The dipole assumption in the f-sum rule for a non-local Hamiltonian

The f-sum rule fixes the total strength of all transitions out of a state. Its dipole form assumes that the perturbing field is uniform across the orbital. We drop this assumption, derive the first correction, and evaluate it for a model of the sodium 3s electron.

Premises

One non-relativistic, spinless electron of mass m has the Hamiltonian

H = p²/2m + V_loc(r) + V_NL.

The non-local part acts as (V_NL ψ)(r) = ∫V(r,r′)ψ(r′)d³r′, with a real, symmetric, energy-independent kernel. The eigenstates |n⟩, of energy Eₙ, are orthonormal and complete, and sums over n include the continuum. The initial state |0⟩ is bound and has a real wavefunction ψ, and ⟨…⟩ denotes an average in it. The integrals below are taken to converge.

Where the assumption enters

A scalar potential of fixed wavevector q along x drives transitions through U = exp(iqx). Define the strengths and their sum by

fₙ(q) = (2m/ħ²q²)(Eₙ − E₀)|⟨n|U|0⟩|²,  S(q) = Σₙ fₙ(q).  (1)

The dipole assumption replaces U by 1 + iqx. The constant connects no two different states, so fₙ becomes (2m/ħ²)(Eₙ − E₀)|⟨n|x|0⟩|². Completeness turns the sum into a double commutator:

S(0) = (m/ħ²)⟨[x,[H,x]]⟩ = 1 + (m/ħ²)⟨[x,[V_NL,x]]⟩.  (2)

The kinetic energy supplies the 1, and V_loc drops out because it commutes with x.

Dropping the assumption

Keep U whole. Completeness now gives

Σₙ (Eₙ − E₀)|⟨n|U|0⟩|² = ⟨U†HU − H⟩.

Since U†pU shifts pₓ by ħq, the kinetic energy contributes ħ²q²/2m + ħq⟨pₓ⟩/m, and ⟨pₓ⟩ = 0 for a real ψ. The local potential commutes with U and cancels. The non-local kernel is multiplied by exp[−iq(x − x′)], whose sine part integrates to zero because it is odd under exchange of r and r′. Therefore

S(q) = 1 + (2m/ħ²q²) ∬ψ(r)V(r,r′)ψ(r′)[cos q(x − x′) − 1] d³r d³r′.  (3)

Define the moments

Mⱼ = ∬ψ(r)V(r,r′)ψ(r′)(x − x′)ʲ d³r d³r′.

Expanding the cosine gives

S(q) = 1 − (m/ħ²)M₂ + (m/12ħ²)M₄q² + O(q⁴).  (4)

The kernel of [x,[V_NL,x]] is −(x − x′)²V(r,r′), so the first two terms reproduce (2). The M₄ term is the first correction. For a local potential the kernel is confined to r = r′, the bracket in (3) vanishes, and S = 1 at every q. Any dependence of the total on q thus comes from non-locality.

In plane-wave notation, set V(k) = exp(−ikx)V_NL exp(ikx). Each derivative with respect to k multiplies the kernel by −i(x − x′), so M₂ = −⟨d²V/dk²⟩ and M₄ = ⟨d⁴V/dk⁴⟩ at k = 0.

A model of the sodium 3s electron

Represent the 3s electron by the nodeless pseudo-orbital

ψ = (πa³)^(−1/2) exp(−r/a),

the ground state of the assumed local potential −ħ²/(mar). Represent the effect of the 2p core shell by three normalised projectors of strength D > 0:

V_NL = D(|βx⟩⟨βx| + |βy⟩⟨βy| + |βz⟩⟨βz|),  βx = (πb⁵)^(−1/2) x exp(−r/b),

with βy and βz defined likewise. By parity V_NL ψ = 0, and V_NL has no negative eigenvalue, so ψ remains the ground state.

The projectors βy and βz drop out of (3), being odd in y and z. What remains is

S(q) = 1 + (2mD/ħ²q²)|⟨βx|U|0⟩|².  (5)

The added term has the form of a Pauli-blocked strength. In a local all-electron Hamiltonian the total is 1, and by (1) a core orbital lying D below the valence state contributes minus such a term, evaluated with all-electron orbitals. Omitting that blocked transition raises the valence sum above 1.

Let L = ab/(a + b) and μⱼ = ∫βx xʲ ψ d³r. The even moments vanish, and

μ₁ = 32L⁵/√(a³b⁵),  μ₃ = 18L²μ₁.

Multiplying out the powers of x − x′ gives M₂ = −2Dμ₁² and M₄ = −8Dμ₁μ₃ = −144DL²μ₁². Equation (4) becomes

S(q) = 1 + δ − 6δq²L² + O(q⁴),  δ = 2mDμ₁²/ħ².  (6)

The Fourier transform in (5) is ⟨βx|U|0⟩ = iqμ₁/(1 + q²L²)³, so to all orders in q

S(q) = 1 + δ/(1 + q²L²)⁶.  (7)

By Taylor's theorem, (7) lies above the three terms written in (6) by at most 21δq⁴L⁴.

Size of the correction

Take the assumed parameters a = 0.15 nm, b = 0.015 nm and D = 30 eV; the numbers that follow belong to this model. They give L = 0.0136 nm, δ = 0.0699 and a dipole sum S(0) = 1.070. The table compares the first correction with the full change from (7) for four spatial periods of the perturbation.

Period 2π/q (nm) | qa | First correction −6δq²L² | Full change S(q) − S(0)
100 | 0.00942 | −3.08 × 10⁻⁷ | −3.08 × 10⁻⁷
10 | 0.0942 | −3.08 × 10⁻⁵ | −3.08 × 10⁻⁵
1 | 0.942 | −0.00308 | −0.00300
0.2 | 4.71 | −0.0770 | −0.0445

The correction lowers the sum. Its length scale is L, which is smaller than the projector radius b however large the orbital is. At a period of 1 nm, qa is close to 1, so the field is far from uniform across the orbital. Even so, the total falls by just 0.28 %, which is 4.3 % of the non-local term δ.

At 0.2 nm the first correction exceeds δ in magnitude and would push the sum below 1, which (7) forbids. The full change there removes 64 % of δ, and S tends to 1 as q grows further.

The plot below shows S(q) against the period 2π/q, from (7) and from the three terms written in (6), for a = 0.15 nm, b = 0.015 nm and D = 30 eV. Both curves approach the dipole sum 1 + δ at long periods. As the period shortens, the full result falls towards the local value 1 and stays above it, while the truncated series drops below 1 at a period of 2π√6 L = 0.21 nm.

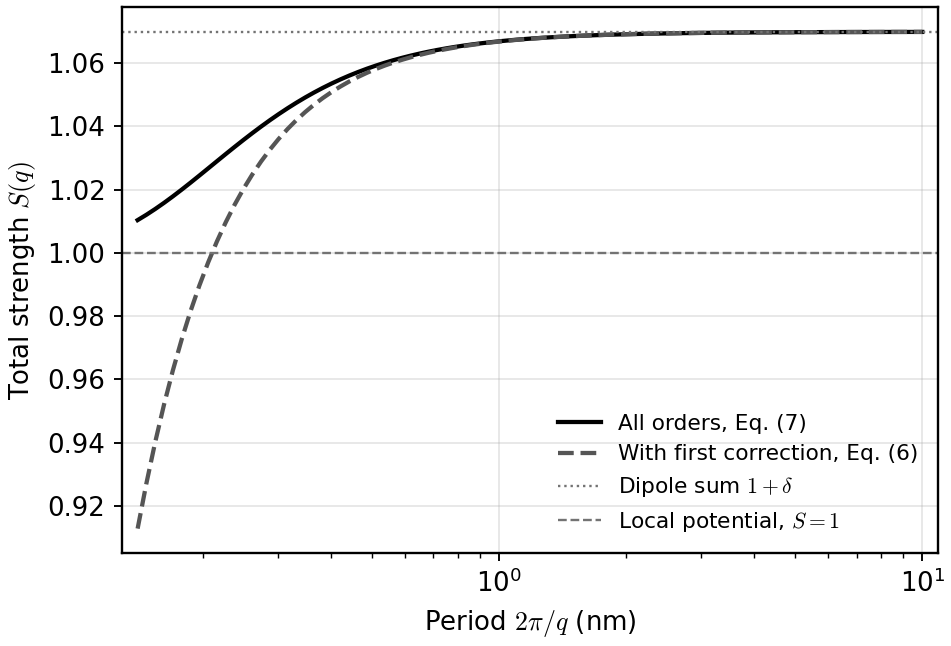

Because the full change is smaller in magnitude than 6δq²L², the dipole rule (2) gives the model's non-local term to within 1 % for all periods longer than 2.10 nm.